# Appendix A. Axial diffusivity of a tilted Sn grain with blocked sidewalls: a wrong attempt and its repair

## A.1 Model and conventions

A columnar Sn grain carries dissolved Ag along its axis $z$. The grain has a rectangular cross-section, occupies $0\le z\le L$ and $-w/2\le x\le w/2$, and no field depends on $y$. Its sidewalls are blocked: they neither absorb Ag nor conduct it along their surface.

The crystal is modelled as uniaxial, with a constant diffusivity $D_c$ along the unit vector $\hat{\mathbf c}$ and $D_a$ in the directions perpendicular to it, where $D_c\ge D_a>0$. The vector $\hat{\mathbf c}$ lies in the $x$–$z$ plane at an angle $\theta$ to the grain axis, with $0\le\theta\le\pi/2$. Then $y$ is a principal direction and carries no flux. Vectors are written by their $(x,z)$ components, so that $\hat{\mathbf c}=(\sin\theta,\cos\theta)^{\mathsf T}$. With $\mathbf I$ the unit matrix, the diffusion tensor is

$$
\mathbf D=D_c\,\hat{\mathbf c}\hat{\mathbf c}^{\mathsf T}+D_a\left(\mathbf I-\hat{\mathbf c}\hat{\mathbf c}^{\mathsf T}\right)=\begin{pmatrix}D_{xx}&D_{xz}\\ D_{xz}&D_{zz}\end{pmatrix},\tag{A1}
$$

$$
\begin{aligned}
D_{xx}&=D_c\sin^2\theta+D_a\cos^2\theta,\\
D_{zz}&=D_c\cos^2\theta+D_a\sin^2\theta,\\
D_{xz}&=(D_c-D_a)\sin\theta\cos\theta .
\end{aligned}\tag{A2}
$$

Its determinant is the product of the principal values, $D_{xx}D_{zz}-D_{xz}^2=D_aD_c$.

The solute is dilute and the temperature $T$ is uniform. An Ag atom feels a uniform electromigration force $F$ along $+z$. It couples to the hydrostatic stress $\sigma$, positive in tension, through a constant volume $\Omega$. At concentration $C$ its driving potential is $\mu=k_BT\ln(C/C_0)-Fz-\Omega\sigma$, and the flux is $\mathbf J=-(C/k_BT)\,\mathbf D\nabla\mu$. We linearise about the reference concentration $C_0$, under the premise $|C-C_0|\ll C_0$:

$$
\mathbf J=-\mathbf D\,\mathbf g,\qquad \mathbf g=\nabla\psi,\qquad \psi=C-C_0-\frac{C_0}{k_BT}\,(Fz+\Omega\sigma).\tag{A3}
$$

A steady state obeys $\nabla\cdot\mathbf J=0$, with $J_x=0$ at $x=\pm w/2$. The effective axial diffusivity is defined in the *uniform state*, in which $\mathbf g$ and $\mathbf J$ do not depend on position:

$$
D_{\mathrm{eff}}=-J_z/g_z .\tag{A4}
$$

Section A.6 relates this state to a grain of finite length.

The worked case has a tilt of 60°. The diffusivities are assumed to be $D_c$ = 0.3 µm²/s and $D_a$ = 0.006 µm²/s, a ratio of 50. The assumed dimensions are $w$ = 2 µm and $L$ = 100 µm. All numerical results belong to this model of Ag in Sn. Equation (A2) gives $D_{xx}$ = 0.227 µm²/s, $D_{zz}$ = 0.0795 µm²/s and $D_{xz}$ = 0.127 µm²/s.

## A.2 The wrong attempt

**The argument in this section is wrong. One of its four lines is false, and so is its answer.**

The walls prescribe a component of the flux, so the attempt solves (A3) for the gradient by introducing a resistance tensor $\mathbf R=\mathbf D^{-1}$:

$$
\mathbf g=-\mathbf R\,\mathbf J .\tag{W1}
$$

A uniform lateral flux that vanishes at the walls vanishes throughout the grain:

$$
\mathbf J=(0,\;J_z)^{\mathsf T}.\tag{W2}
$$

The attempt takes the resistance in each direction to be the reciprocal of the diffusivity in that direction:

$$
\mathbf R\overset{?}{=}\mathbf R_{\mathrm{wrong}}=\begin{pmatrix}1/D_{xx}&0\\0&1/D_{zz}\end{pmatrix}.\tag{W3}
$$

Inserting (W2) and (W3) into (W1) gives $g_x=0$ and $g_z=-J_z/D_{zz}$. The definition (A4) then yields

$$
D_{\mathrm{wrong}}=D_{zz}=D_c\cos^2\theta+D_a\sin^2\theta\qquad\text{(wrong for blocked sidewalls)}.\tag{W4}
$$

For the model grain this wrong answer is 0.0795 µm²/s.

## A.3 The symptom

Equation (W4) returns $D_c$ at $\theta=0$, $D_a$ at $\theta=\pi/2$, and the common value when $D_c=D_a$. In each of these cases $D_{xz}=0$, so none of them tests the coupling between axial and lateral transport. Two checks with $D_{xz}\ne0$ expose the error.

**Silver passes through the blocked walls.** Substituting the attempt's gradient, $\mathbf g=(0,g_z)^{\mathsf T}$, into the original flux law (A3) gives

$$
J_x=-D_{xz}\,g_z,\qquad J_z=-D_{zz}\,g_z,\qquad \frac{J_x}{J_z}=\frac{D_{xz}}{D_{zz}} .\tag{A5}
$$

In the model grain $J_x/J_z$ = 1.60. The lateral flux density, set to zero in (W2), comes out larger than the axial one. The solution therefore violates the boundary condition from which it started.

**Transport survives when no path is open.** Let $D_a\to0$ at a tilt $0<\theta<\pi/2$. The flux is then parallel to $\hat{\mathbf c}$, and $\nabla\cdot\mathbf J=0$ makes it constant along each line in that direction. On a line that meets a blocked wall, that constant is zero. Such a line crosses the full width within an axial distance $w\cot\theta$, so for $L>w\cot\theta$ every line meets a wall and the steady flux vanishes. Equation (W4) instead tends to the nonzero value $D_c\cos^2\theta$.

## A.4 The faulty line

Line (W1) holds because $\det\mathbf D=D_aD_c>0$, and line (W2) is the wall condition in the uniform state. **The fault is (W3), which inverts the diagonal components separately instead of inverting the whole tensor.** Multiplication shows the failure:

$$
\mathbf R_{\mathrm{wrong}}\,\mathbf D=\begin{pmatrix}1&D_{xz}/D_{xx}\\ D_{xz}/D_{zz}&1\end{pmatrix}.\tag{A6}
$$

This product equals $\mathbf I$ if and only if $D_{xz}=0$. Its lower left entry is the flux ratio found in (A5).

The slip does two things. It discards the off-diagonal resistance, and with it the lateral gradient. It also changes the axial resistance, because the inverse of (A1) has the diagonal entry

$$
R_{zz}=\frac{D_{xx}}{D_{xx}D_{zz}-D_{xz}^2}=\frac{1}{D_{zz}}\,\frac{1}{1-\kappa},\qquad \kappa=\frac{D_{xz}^2}{D_{xx}D_{zz}} .\tag{A7}
$$

Line (W3) amounts to setting $\kappa=0$, whereas the model grain has $\kappa$ = 0.900.

By (A5), $D_{zz}$ is the axial coefficient of a different problem, in which $g_x=0$ is imposed and the lateral flux is free. The faulty inversion has replaced the condition $J_x=0$ by the condition $g_x=0$.

## A.5 The mended derivation

Lines (W1) and (W2) are kept. The matrices $\hat{\mathbf c}\hat{\mathbf c}^{\mathsf T}$ and $\mathbf I-\hat{\mathbf c}\hat{\mathbf c}^{\mathsf T}$ in (A1) are projectors whose product is zero and whose sum is $\mathbf I$. The inverse is therefore obtained by taking reciprocals of the *principal* values:

$$
\mathbf R=\frac{1}{D_c}\,\hat{\mathbf c}\hat{\mathbf c}^{\mathsf T}+\frac{1}{D_a}\left(\mathbf I-\hat{\mathbf c}\hat{\mathbf c}^{\mathsf T}\right).\tag{A8}
$$

The components that multiply $J_z$ are

$$
R_{zz}=\frac{\cos^2\theta}{D_c}+\frac{\sin^2\theta}{D_a},\qquad R_{xz}=\left(\frac1{D_c}-\frac1{D_a}\right)\sin\theta\cos\theta .\tag{A9}
$$

With $J_x=0$, line (W1) gives $g_z=-R_{zz}J_z$ and $g_x=-R_{xz}J_z$. The first relation and (A4) give the result:

$$
\boxed{\,D_{\mathrm{eff}}=\frac{1}{R_{zz}}=\left[\frac{\cos^2\theta}{D_c}+\frac{\sin^2\theta}{D_a}\right]^{-1}}\tag{A10}
$$

The second relation fixes the lateral gradient:

$$
g_x=-s\,g_z,\qquad s=-\frac{R_{xz}}{R_{zz}}=\frac{D_{xz}}{D_{xx}} .\tag{A11}
$$

Substitution into (A3) now gives $J_x=-(D_{xz}-sD_{xx})\,g_z=0$, which removes the first symptom. The axial component gives $J_z=-(D_{zz}-sD_{xz})\,g_z$, so that

$$
D_{\mathrm{eff}}=D_{zz}-\frac{D_{xz}^2}{D_{xx}}=\frac{D_aD_c}{D_{xx}} ,\tag{A12}
$$

in agreement with (A10). The subtracted term is the axial backflow that the lateral gradient drives through $D_{xz}$. Concentration and stress enter (A3) through the single field $\psi$, so $D_{\mathrm{eff}}$ does not depend on how the lateral gradient is shared between them.

For $\theta>0$, dropping the first term in the bracket of (A10) gives

$$
D_{\mathrm{eff}}\le\frac{D_a}{\sin^2\theta}.\tag{A13}
$$

Hence $D_{\mathrm{eff}}\to0$ as $D_a\to0$, which removes the second symptom.

Inverting the whole tensor replaces (W4) by (A10), and the figure compares the two as functions of the tilt, on a logarithmic scale, for $D_c$ = 0.3 µm²/s and $D_a$ = 0.006 µm²/s. They agree only at $\theta=0$ and $\theta=\pi/2$, where $D_{xz}=0$; in between, $D_{\mathrm{eff}}$ falls steeply already at small tilts, while $D_{\mathrm{wrong}}$ stays near $D_c$ much longer. At the marked tilt of 60°, $D_{\mathrm{eff}}$ has dropped to 1.32 times $D_a$, whereas $D_{\mathrm{wrong}}$ is still 13.25 times $D_a$.

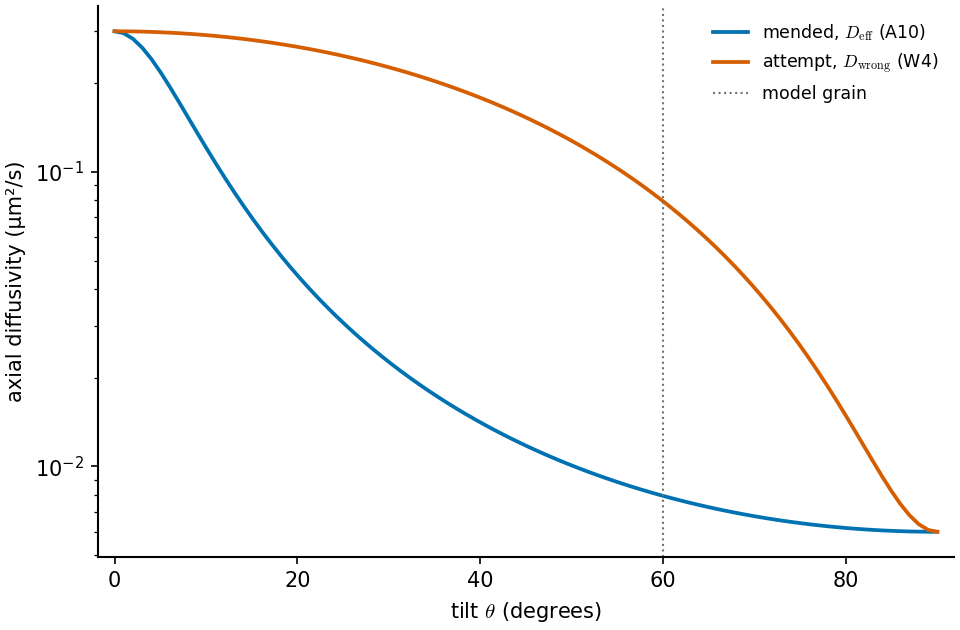

## A.6 How slender the grain must be

Let each end face be held at a uniform value of $\psi$, with $\psi(0)-\psi(L)=GL$ and $G>0$. For $s\ne0$ the uniform state does not meet this condition, because its $\psi$ varies with $x$. Define the apparent diffusivity $D_{\mathrm{app}}=\bar J_z/G$, where $\bar J_z$ is the steady axial flux averaged over the width. The divergence theorem and the wall condition give

$$
P\equiv\iint\mathbf g\cdot\mathbf D\,\mathbf g\;dx\,dz=wLG^2D_{\mathrm{app}} .\tag{A14}
$$

Completing the square with (A11) and (A12) puts the integrand in the form

$$
\mathbf g\cdot\mathbf D\,\mathbf g=D_{\mathrm{eff}}\,g_z^2+D_{xx}\,(g_x+s\,g_z)^2 .\tag{A15}
$$

The last term is non-negative. Along each line of constant $x$ the mean of $g_z$ is $-G$, so the mean of $g_z^2$ is at least $G^2$. It follows that $D_{\mathrm{app}}\ge D_{\mathrm{eff}}$.

Since $\mathbf D$ is symmetric and positive definite, Dirichlet's principle applies: the steady field minimises $P$ among all fields with the prescribed end values. Take the trial field

$$
\psi_{\mathrm t}=\psi(0)-G\,[\,z-s\,x\,f(z)\,].
$$

Here $f$ rises linearly from 0 at each end face to 1 over a distance $\ell\le L/2$, and equals 1 in between. Across the width, $x$ has mean zero and $x^2$ has mean $w^2/12$. Along the grain, $\int(1-f)^2dz=2\ell/3$ and $\int f'^2dz=2/\ell$. Inserting these into (A15) and using $D_{\mathrm{eff}}+s^2D_{xx}=D_{zz}$ gives

$$
\frac{P_{\mathrm t}}{wLG^2}=D_{\mathrm{eff}}+\frac{s^2}{L}\left(\frac{2\ell D_{xx}}{3}+\frac{w^2D_{zz}}{6\ell}\right).\tag{A16}
$$

The bracket is smallest at $\ell=(w/2)\sqrt{D_{zz}/D_{xx}}$. Provided that this length does not exceed $L/2$,

$$
D_{\mathrm{eff}}\le D_{\mathrm{app}}\le D_{\mathrm{eff}}+\frac23\,s^2\sqrt{D_{xx}D_{zz}}\;\frac{w}{L}.\tag{A17}
$$

Thus $D_{\mathrm{app}}\to D_{\mathrm{eff}}$ as $w/L\to0$ at fixed diffusivities and tilt. In the model grain $\ell$ = 0.592 µm, which meets the proviso, and $D_{\mathrm{app}}$ exceeds $D_{\mathrm{eff}}$ by at most 7.1 %.

## A.7 Size of the error

Multiplying (W4) by $R_{zz}$ from (A9) gives the factor by which the attempt overestimates the diffusivity:

$$
\frac{D_{\mathrm{wrong}}}{D_{\mathrm{eff}}}=\frac{1}{1-\kappa}=1+\frac{(D_c-D_a)^2}{4D_aD_c}\,\sin^2 2\theta .\tag{A18}
$$

This factor is at least 1 and is unchanged by $\theta\to\pi/2-\theta$. Its maximum, at $\theta=\pi/4$, is $(D_c+D_a)^2/(4D_aD_c)$. For the assumed diffusivities it takes the following values.

| Tilt (degrees) | $D_{\mathrm{wrong}}/D_a$ | $D_{\mathrm{eff}}/D_a$ | $D_{\mathrm{wrong}}/D_{\mathrm{eff}}$ |
|---|---|---|---|
| 0 | 50.00 | 50.00 | 1.00 |
| 15 | 46.72 | 11.68 | 4.00 |
| 30 | 37.75 | 3.77 | 10.00 |
| 45 | 25.50 | 1.96 | 13.01 |
| 60 | 13.25 | 1.32 | 10.00 |
| 75 | 4.28 | 1.07 | 4.00 |
| 90 | 1.00 | 1.00 | 1.00 |

At 60° the mended value is $D_{\mathrm{eff}}$ = 0.00795 µm²/s, against the wrong value of 0.0795 µm²/s. **The attempt is too large by a factor of 10.0.** The end faces cannot account for the difference: by (A17), the wrong value exceeds $D_{\mathrm{app}}$ of the finite grain by a factor between 9.34 and 10.0.

The attempt also misjudges which diffusivity controls the transport. The mended value reaches 99.3 % of the ceiling (A13), which does not contain $D_c$. Doubling $D_c$ raises $D_{\mathrm{eff}}$ by 0.33 %, whereas it raises $D_{\mathrm{wrong}}$ by 94 %.

To express the error as an electromigration rate, write $F=|Z^*|eE$, with $e$ the elementary charge. Assume an effective charge number of magnitude $|Z^*|$ = 5, an axial field of magnitude $E$ = 20 V/m, a temperature $T$ = 420 K and a volume $\Omega$ = 0.01 nm³. In a uniform state with $C$ and $\sigma$ independent of $z$, equation (A3) gives $g_z=-C_0F/k_BT$. The drift velocity of Ag is then

$$
v=\frac{J_z}{C_0}=\frac{D_{\mathrm{eff}}\,F}{k_BT}.\tag{A19}
$$

Its value is 0.0220 nm/s, where the attempt predicts 0.220 nm/s.

By (A11), the differences $\Delta C$ and $\Delta\sigma$, each taken as the value at $x=w/2$ minus that at $x=-w/2$, satisfy

$$
\frac{\Delta C}{C_0}-\frac{\Omega\,\Delta\sigma}{k_BT}=\frac{sFw}{k_BT},\tag{A20}
$$

with $s$ = 0.562 in the model grain. At uniform stress, the lateral flux is cancelled by an enrichment $\Delta C/C_0$ = 0.31 % at the wall toward which $\hat{\mathbf c}$ leans, consistent with the linearisation in (A3). At uniform concentration, it is cancelled by an extra compression of 1.8 MPa at that wall. The attempt, with $g_x=0$, sets the left side of (A20) to zero, and underestimates the time needed to carry a given amount of Ag through a cross-section by the factor 10.0.